# Oxidant-transport limit of III–V removal

## Statement

A solid recedes by oxidation in a slurry. Each formula unit gives up $n$ electrons at the surface, and each oxidant molecule accepts $m$ there. Let $C$ be the oxidant concentration in the bulk of the slurry, $k_m$ the mass-transfer coefficient from the bulk to the surface, and $V_m$ the volume of solid per mole of formula units. The steady recession rate $R$ then obeys

$$R\le R_{\lim}=\frac{m}{n}\,k_m\,C\,V_m .$$

For GaAs going to Ga(III) and As(V) in hydrogen peroxide, $n=8$ and $m=2$, so

$$R_{\lim}=\tfrac14\,k_m\,C\,V_m .$$

**Conventions.** $R$ is a length per time, positive when the solid recedes. Concentrations are in moles per volume, fluxes toward the surface are positive, and both partial current densities are written as positive magnitudes. $F$ is the Faraday constant.

**Common premises.**

- The surface is uniform and the state is steady.
- The named oxidant is the sole electron acceptor, and no external current flows.
- Every formula unit leaves the solid fully oxidised, with all $n$ electrons transferred at the surface. No unoxidised solid is torn off.
- The oxidant neither forms nor reacts in the liquid between bulk and surface.

**Electron count.** The oxidation numbers in neutral GaAs sum to zero. In the products they sum to $3+5=8$, hence $n=8$. Each of the two oxygen atoms in H₂O₂ goes from −1 to −2, hence $m=2$.

## Worked value

Take a model solid with the stoichiometry of GaAs and an assumed molar volume of 27 cm³/mol. The slurry holds 100 mol/m³ of H₂O₂. Its transport is modelled by a stagnant film of assumed thickness $\delta$ = 0.02 mm, with an assumed oxidant diffusivity $D$ of 0.00100 mm²/s. The film has $k_m=D/\delta$, as the second derivation proves. The results for this model are:

| Quantity | Value |
|---|---|
| $k_m$ | 0.0500 mm/s |
| Largest oxidant flux, $k_mC$ | 0.00500 mol/(m² s) |
| $R_{\lim}$ | 33.8 nm/s |

## First derivation: balance of currents

**Transport.** Let $C_s$ be the oxidant concentration at the surface. The mass-transfer coefficient is defined by the flux law

$$J=k_m(C-C_s).$$

Since a concentration cannot be negative, $J\le k_mC$.

**Charge.** In the steady state reduction consumes the whole net flux $J$, which gives the cathodic current density $i_c=mFJ$. Dissolution of the solid supplies the anodic current density $i_a$. The solid recedes at $R/V_m$ moles per area and time, and each mole supplies $n$ moles of electrons, so

$$i_a=\frac{nFR}{V_m}.$$

With no external current and no growing charge on the solid, $i_a=i_c$. Therefore

$$R=\frac{m}{n}V_mJ\le\frac{m}{n}k_mCV_m ,$$

which is the stated bound.

**Approach to the bound.** Let the reduction be first order, $J=kC_s$, with a rate constant $k$ that depends on the potential. Eliminating $C_s$ between the two expressions for $J$ gives

$$J=\frac{k\,k_m}{k+k_m}\,C,\qquad \frac{R}{R_{\lim}}=\frac{k}{k+k_m}.$$

The potential $E$ of the solid sets $k$, and the equality of currents sets $E$. As a model, take irreversible kinetics with one common slope parameter $b$:

$$i_a=i_0e^{E/b},\qquad k=k_0e^{-E/b}.$$

With the limiting current density $i_L=mFk_mC$, the equality of currents reads

$$i_0e^{E/b}=\frac{i_L}{1+(k_m/k_0)\,e^{E/b}} .$$

Write $\theta=i_a/i_L=R/R_{\lim}$, so that $e^{E/b}=\theta\, i_L/i_0$. Substitution gives

$$g\theta^2+\theta-1=0,\qquad g=\frac{k_m\,i_L}{k_0\,i_0},$$

and the positive root is

$$\theta=\frac{2}{1+\sqrt{1+4g}} .$$

This root is below 1 for every $g>0$ and tends to 1 as $g\to0$. No smaller bound therefore holds for all surface kinetics.

In the opposite limit, $g\to\infty$, $\theta\sqrt g\to1$, and the rate becomes

$$R\to\frac{m}{n}V_m\sqrt{\frac{k_0\,i_0\,C}{mF}} .$$

In this kinetic model the rate thus passes from proportionality to $\sqrt C$, with no dependence on $k_m$, to proportionality to $k_mC$. A change of abrasion that alters $i_0$ or $k_0$ alone shifts $\theta$ but leaves $R_{\lim}$ unchanged.

For the model solid above, $i_L$ is 965 A/m². With assumed kinetic parameters $i_0$ = 1000 A/m² and $k_0$ = 0.500 mm/s, the result is $\theta$ = 0.919 and $R$ = 31.0 nm/s.

The passage between the limits $g\to0$ and $g\to\infty$ is plotted for this model solid as $R$ against $k_m$, with $C$ = 100 mol/m³, $i_0$ = 1000 A/m² and $k_0$ = 0.500 mm/s held fixed. The rate follows $R_{\lim}$ at small $k_m$ and levels off towards the kinetic limit of 109 nm/s at large $k_m$. The two limits cross at $g=1$, where $k_m$ = 0.161 mm/s and the rate is 0.618 of $R_{\lim}$.

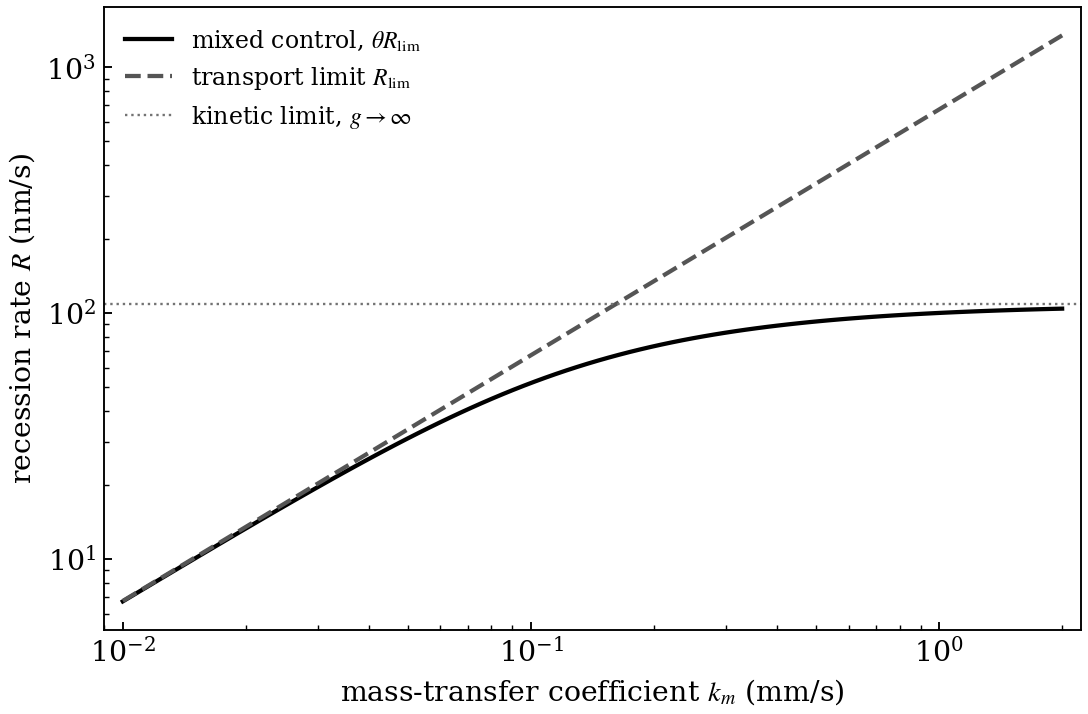

## Second derivation: counting molecules that reach the surface

This route follows single molecules. It uses neither currents nor a flux law.

**Walk through the film.** Divide the film into steps of length $a=\delta/N$, with $N\ge2$. Position $j=0$ is the surface and $j=N$ is the outer edge, where the concentration is kept at $C$. A molecule in the film hops to each neighbouring position at rate $\nu$. The total hop rate is $2\nu$ and the directions are independent, so the mean square displacement of a free walk grows as $2\nu a^2t$. Equating this to $2Dt$ gives $D=\nu a^2$.

**Probability of reaction.** A molecule that arrives at the surface reacts with probability $p$, where $0<p\le1$. Otherwise it returns to position 1. Let $h_j$ be the probability that a molecule at position $j$ reacts before it reaches the outer edge. Then

$$h_N=0,\qquad h_j=\tfrac12(h_{j-1}+h_{j+1})\quad(1\le j\le N-1),$$

$$h_0=p+(1-p)h_1 .$$

The middle relation makes $h_j$ linear in $j$, so $h_j=h_0(1-j/N)$. Inserting $h_1$ into the surface condition gives

$$h_0=\frac{Np}{Np+1-p}\le1 .$$

**Flux.** The edge layer holds $Ca$ moles per area, and $\nu Ca$ moles per area and time enter position $N-1$. Each entry ends in reaction with probability $h_{N-1}=h_0/N$. A molecule that returns to the edge is counted afresh at its next entry. Hence

$$J=\nu Ca\,\frac{h_0}{N}=\frac{D}{\delta}\,C\,h_0\le\frac{D}{\delta}\,C .$$

Equality holds for $p=1$, when every arrival reacts and the surface concentration is zero. The mass-transfer coefficient of the film is therefore $k_m=D/\delta$, whatever the number of steps $N$.

**Molecules per formula unit.** Write the products as neutral hydroxide and acid:

$$\mathrm{GaAs}+x\,\mathrm{H_2O_2}\to\mathrm{Ga(OH)_3}+\mathrm{H_3AsO_4}+y\,\mathrm{H_2O}.$$

Hydrogen requires $2x=6+2y$, and oxygen requires $2x=7+y$. The solution is $x=4$, $y=1$. Four peroxide molecules are consumed per formula unit, so

$$R=\frac{V_mJ}{4}\le\frac14\,\frac{D}{\delta}\,C\,V_m .$$

This is the stated limit for GaAs. For another solid and oxidant, conservation of electrons requires $xm=n$. Replacing 4 by $x=n/m$ then gives the general formula.

**Agreement below the limit.** For $p<1$, set $k=(D/a)\,p/(1-p)$. Then $h_0=k/(k+k_m)$, which is the ratio $R/R_{\lim}$ found from the first-order surface reaction in the first derivation.

## What each route assumes

Both routes use the common premises listed under the statement. Beyond these they differ as follows.

| | Balance of currents | Counting of molecules |
|---|---|---|
| Transport | A flux law $J=k_m(C-C_s)$ with given $k_m$; the flow pattern is not specified | A stagnant film of uniform thickness, fixed to the surface, with unbiased hops |
| Origin of $k_m$ | Supplied as an input | Derived as $D/\delta$ |
| Stoichiometry | Electron numbers $n$ and $m$, with Faraday's law | Atom balance of the full reaction |
| Surface reaction | None for the bound; first-order reduction and exponential kinetics for $\theta(g)$ | A fixed reaction probability $p$ per arrival |

The premise about the final oxidation state fixes the numerical factor. If arsenic left the surface as As(III), the count would be $n=3+3=6$, and the limit would be larger by the factor $8/6=4/3$. A steady rate above the As(V) limit, at known $k_m$, $C$ and $V_m$, therefore shows that at least one of the premises is not met.